\section{Limits and scaling of replica-timed sensing}

\subsection{Model and dimensional analysis}

An accessed SRAM cell discharges a bit line of capacitance $C$ with the constant current $I=I_0g$. A replica line of capacitance $KC$ is discharged by $K$ parallel cells with constant currents $I_0g_k$. Both discharges start together, and the signal is read when the replica has fallen by the trigger swing $V_t$. The detector adds neither delay nor offset. The factors $g,g_1,\dots,g_K$ are independent and identically distributed, with mean 1 and standard deviation $r$. Relative spread means standard deviation divided by mean.

The variables $t$, $C$, $I_0$ and $V_t$ form the single dimensionless group $tI_0/(CV_t)$, and the signal $\Delta V$ adds $\Delta V/V_t$. Charge balance, $KCV_t=tI_0\sum_k g_k$ on the replica and $C\,\Delta V=I_0g\,t$ on the bit line, gives
\begin{equation}
\frac{t}{t_0}=\frac1m,\qquad \frac{\Delta V}{V_t}=\frac gm,\qquad
t_0=\frac{CV_t}{I_0},\qquad m=\frac1K\sum_{k=1}^{K}g_k .
\label{eq:scaled}
\end{equation}
Absolute delay spread therefore scales as $CV_t/I_0$ and absolute signal spread as $V_t$. These are pure power laws without crossovers. The relative spreads $s_t$ of the delay and $s_V$ of the signal are independent of $C$, $I_0$ and $V_t$; they are set by $K$ and the distribution of the current factors.

\subsection{Leading order in the current spread}

Write $g=1+\xi$ and $m=1+\bar\xi$, where $\xi$ has variance $r^2$ and $\bar\xi$ has variance $r^2/K$. To first order, $1/m=1-\bar\xi$ and $g/m=1+\xi-\bar\xi$. If the remainders affect the mean and variance at higher order in $r$, independence gives
\begin{equation}
s_t\simeq\frac{r}{\sqrt K},\qquad s_V\simeq r\sqrt{1+\frac1K}.
\label{eq:linear}
\end{equation}

\subsection{Closed form for gamma-distributed currents}

Corrections require a distribution. Here each factor is assumed to follow a gamma distribution with mean 1 and shape $1/r^2$. The sum of $K$ such factors is again gamma distributed, so $m$ has mean 1 and shape $A=K/r^2$. Its inverse moments are
\begin{equation}
\langle m^{-n}\rangle=\frac{A^A}{\Gamma(A)}\int_0^\infty x^{A-1-n}e^{-Ax}\,dx
=A^n\,\frac{\Gamma(A-n)}{\Gamma(A)},\qquad A>n .
\end{equation}
Hence $\langle m^{-1}\rangle=A/(A-1)$ and $\langle m^{-2}\rangle=A^2/[(A-1)(A-2)]$. The mean delay and mean signal are
\begin{equation}
\frac{\langle t\rangle}{t_0}=\frac{\langle\Delta V\rangle}{V_t}=\frac{K}{K-r^2}.
\label{eq:mean}
\end{equation}
Since $g$ and $m$ are independent, $1+s_V^2=(1+r^2)(1+s_t^2)$. For $K>2r^2$ this yields
\begin{equation}
s_t^2=\frac{r^2}{K-2r^2},\qquad
s_V^2=r^2+(1+r^2)s_t^2=\frac{r^2(K+1-r^2)}{K-2r^2}.
\label{eq:closed}
\end{equation}

\subsection{Regimes}

\paragraph{Small $r$, fixed $K$.} Expanding \eqref{eq:closed} gives
\begin{align}
s_t&=\frac r{\sqrt K}\left[1+\frac{r^2}{K}+O(r^4)\right],\\
s_V&=r\sqrt{1+\frac1K}\left[1+\frac{(K+2)r^2}{2K(K+1)}+O(r^4)\right].
\end{align}

\paragraph{Large $r$, fixed $K$.} With $\epsilon=K/2-r^2>0$,
\begin{equation}
s_t^2=\frac{K}{4\epsilon}-\frac12,\qquad
s_V^2=\frac{K(K+2)}{8\epsilon}-\frac12-\frac{\epsilon}{2}.
\end{equation}
Both spreads diverge as $\epsilon\to0$, because slow replicas dominate the second moment.

\paragraph{Large $K$, fixed $r$.} The delay spread vanishes, while the signal spread retains the accessed cell's contribution:
\begin{equation}
s_t=\frac r{\sqrt K}\left[1+O(K^{-1})\right],\qquad
s_V=r\left[1+\frac{1+r^2}{2K}+O(K^{-2})\right].
\end{equation}

\paragraph{Smallest $K$.} For $K=1$ and $r^2<1/2$, $s_V^2=r^2(2-r^2)/(1-2r^2)$, so $s_V\to\sqrt2\,r$ as $r\to0$.

\subsection{Crossovers}

Treating $K$ as continuous, the replica variance $s_t^2$ equals the cell variance $r^2$ at
\begin{equation}
K_c=1+2r^2 .
\end{equation}
Above $K_c$ the accessed cell contributes more. The squared spreads reach twice their leading-order values at
\begin{equation}
r_t^2=\frac K4,\qquad r_V^2=\frac{K(K+1)}{3K+4},
\end{equation}
for delay and signal respectively. Both thresholds increase with $K$. Finally, $s_V=(1+\delta)r$ requires
\begin{equation}
K_\delta=2r^2+\frac{1+r^2}{\delta(2+\delta)},
\label{eq:design}
\end{equation}
which tends to $(1+r^2)/(2\delta)$ as $\delta\to0$: halving a small permitted excess doubles the number of replica cells.

\subsection{Numerical example}

For a current spread $r=20\%$, equations \eqref{eq:linear} and \eqref{eq:closed} give the following relative spreads, in percent.

\begin{center}
\begin{tabular}{ccccc}
\hline
$K$ & $r/\sqrt K$ & $s_t$ & $r\sqrt{1+1/K}$ & $s_V$\\
\hline
1 & 20.00 & 20.85 & 28.28 & 29.19\\
2 & 14.14 & 14.43 & 24.49 & 24.83\\
4 & 10.00 & 10.10 & 22.36 & 22.50\\
8 & 7.07 & 7.11 & 21.21 & 21.27\\
\hline
\end{tabular}
\end{center}

The variance crossover is $K_c=1.08$, so the accessed cell contributes more from $K=2$ onward. At $K=1$ the nonlinear thresholds are $r_t=50.0\%$ and $r_V=53.5\%$. The chosen $r$ lies below both, and hence below the thresholds for every larger $K$.

Both closed-form spreads rise increasingly steeply above their leading-order lines as the current spread $r$ grows, plotted here for a single replica cell, $K=1$. At the marked thresholds $r_t$ and $r_V$, the delay and signal spreads respectively are $\sqrt2$ times their leading-order values.

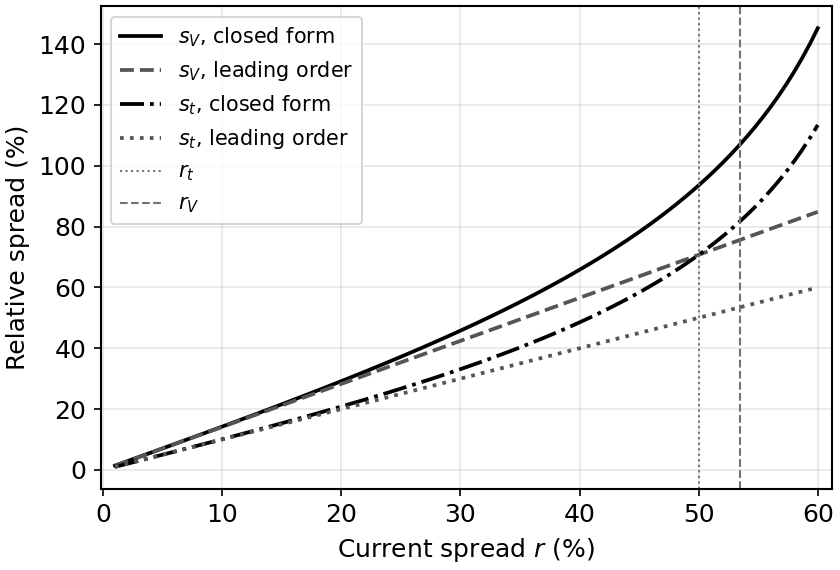

An assumed trigger swing of 100 mV and an assumed nominal slew rate $I_0/C$ of 40 mV/ns set $t_0=2.50$ ns. For $K=4$, the delay has standard deviation 0.255 ns. The signal has mean 101.0 mV and standard deviation 22.7 mV.

Limiting the excess of $s_V$ over $r$ to $\delta=5\%$ gives $K_\delta=10.23$, hence 11 replica cells. More cells reduce the remaining excess, but the limit $s_V\to r$ leaves the accessed cell's own spread in the signal.